\section*{Zeeman splitting of a circular phonon in NaCl}

\textbf{Problem.} A long-wavelength transverse optical (TO) phonon in NaCl travels along a cubic axis $z$, parallel to a field $B=10$ T. Model the ions as rigid point charges $\pm Ze$ with an assumed $Z=1$. The masses are $M_+=22.990$ amu (Na) and $M_-=35.45$ amu (Cl), and the compiled TO wavenumber is $\tilde\nu=172.453$ cm$^{-1}$ (arXiv:2311.05107). Find the magnetic moment of one circular phonon and the splitting of the two circular modes, to first order in $B$.

\textbf{Conventions.} SI units are used, with $e>0$. Frequencies $\omega$ are positive and angular. ``Anticlockwise'' means angular momentum along $+z$. All cells move in step, and the restoring force is isotropic in the $xy$ plane.

\subsection*{Solution}

\textbf{Step 1: relative motion.} Let $\mathbf u=\mathbf u_+-\mathbf u_-$ and $1/\mu=1/M_++1/M_-$. With restoring forces $\mp K\mathbf u$,
\begin{equation}
M_\pm\ddot{\mathbf u}_\pm=\mp K\mathbf u\pm Ze\,\dot{\mathbf u}_\pm\times\mathbf B .
\end{equation}
At $B=0$ the centre of mass rests, so $\mathbf u_\pm=\pm(\mu/M_\pm)\mathbf u$.

\emph{Pause and predict: do the two Lorentz terms cancel in $\ddot{\mathbf u}$ if the masses are equal?}

They do. Divide each equation by its mass, subtract, and insert these displacements:
\begin{equation}
\ddot{\mathbf u}=-\omega_0^2\mathbf u+2\gamma\,\dot{\mathbf u}\times\mathbf B,\qquad
\gamma=\frac{Ze}{2}\left(\frac1{M_+}-\frac1{M_-}\right),
\end{equation}
where $\omega_0^2=K/\mu$. The field makes the centre of mass move with a velocity proportional to $B$. Its Lorentz force changes $\ddot{\mathbf u}$ at order $B^2$, which is dropped.

\textbf{Step 2: moment.} The ions circle their sites, so the moment per cell is
\begin{equation}
m_z=\frac{Ze}{2}\left(\frac{\mu^2}{M_+^2}-\frac{\mu^2}{M_-^2}\right)(\mathbf u\times\dot{\mathbf u})_z
=\gamma\,\mu(\mathbf u\times\dot{\mathbf u})_z=\gamma L_z .
\end{equation}

\emph{Pause and predict: how much $L_z$ does one circular quantum carry?}

An isotropic two-dimensional oscillator has $L_z=\hbar(n_\circlearrowleft-n_\circlearrowright)$, where the $n$ count anticlockwise and clockwise quanta. One anticlockwise phonon therefore has moment $\hbar\gamma$, and a clockwise one $-\hbar\gamma$.

\textbf{Step 3: frequencies.} Put $\zeta=u_x+iu_y\propto e^{i\sigma\omega t}$, with $\sigma=+1$ for anticlockwise motion and $-1$ for clockwise. Then
\begin{equation}
\ddot\zeta+2i\gamma B\dot\zeta+\omega_0^2\zeta=0
\;\Rightarrow\;
\omega^2+2\sigma\gamma B\,\omega-\omega_0^2=0 .
\end{equation}

\emph{Pause and predict: which rotation is slowed when $\gamma>0$?}

To first order in $B$,
\begin{equation}
\omega_\sigma=\omega_0-\sigma\gamma B,\qquad
\Delta\omega=\omega_--\omega_+=2\gamma B .
\end{equation}
The anticlockwise mode is slowed, as the energy $-\hbar\gamma B$ of its moment requires. The splitting does not contain $\omega_0$.

\textbf{Step 4: numbers.} With the masses converted to kilograms,
\begin{equation}
\gamma=7.38 \times 10^{5}\ \mathrm{s^{-1}\,T^{-1}} .
\end{equation}
In nuclear magnetons, $\mu_N=e\hbar/2m_p$, the moment is
\begin{equation}
\frac{\hbar\gamma}{\mu_N}=Zm_p\left(\frac1{M_+}-\frac1{M_-}\right)=0.0154 .
\end{equation}
The splitting is
\begin{equation}
\Delta\omega=2\gamma B=1.48 \times 10^{7}\ \mathrm{s^{-1}},\qquad
\frac{\Delta\omega}{2\pi}=2.35 \times 10^{6}\ \mathrm{Hz} .
\end{equation}

\emph{Pause and predict: is this a large fraction of the TO frequency?}

Since $\omega_0=2\pi c\tilde\nu=3.25 \times 10^{13}\ \mathrm{s^{-1}}$, the fraction is $\Delta\omega/\omega_0=4.54 \times 10^{-7}$, less than one millionth.

\textbf{Answer.} In this point-ion model the phonon moment is $\pm0.0154\,\mu_N$, and the circular modes are split by $1.48 \times 10^{7}\ \mathrm{s^{-1}}$, with the anticlockwise mode lower.

The moments of the two circular phonons cross at zero and exchange signs where the ion masses are equal. They are plotted against the negative-ion mass $M_-$, with $M_+=22.990$ amu and $Z=1$ held fixed. At the mass of Cl, to the right of the crossing, the anticlockwise phonon has the positive moment.

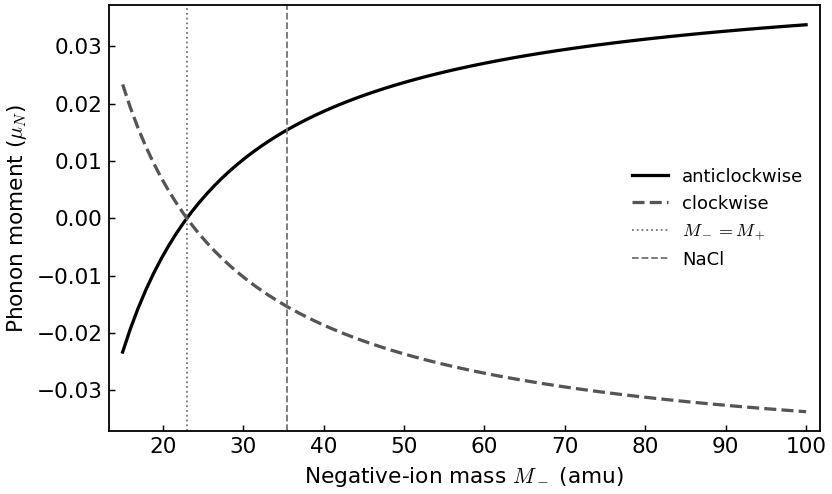

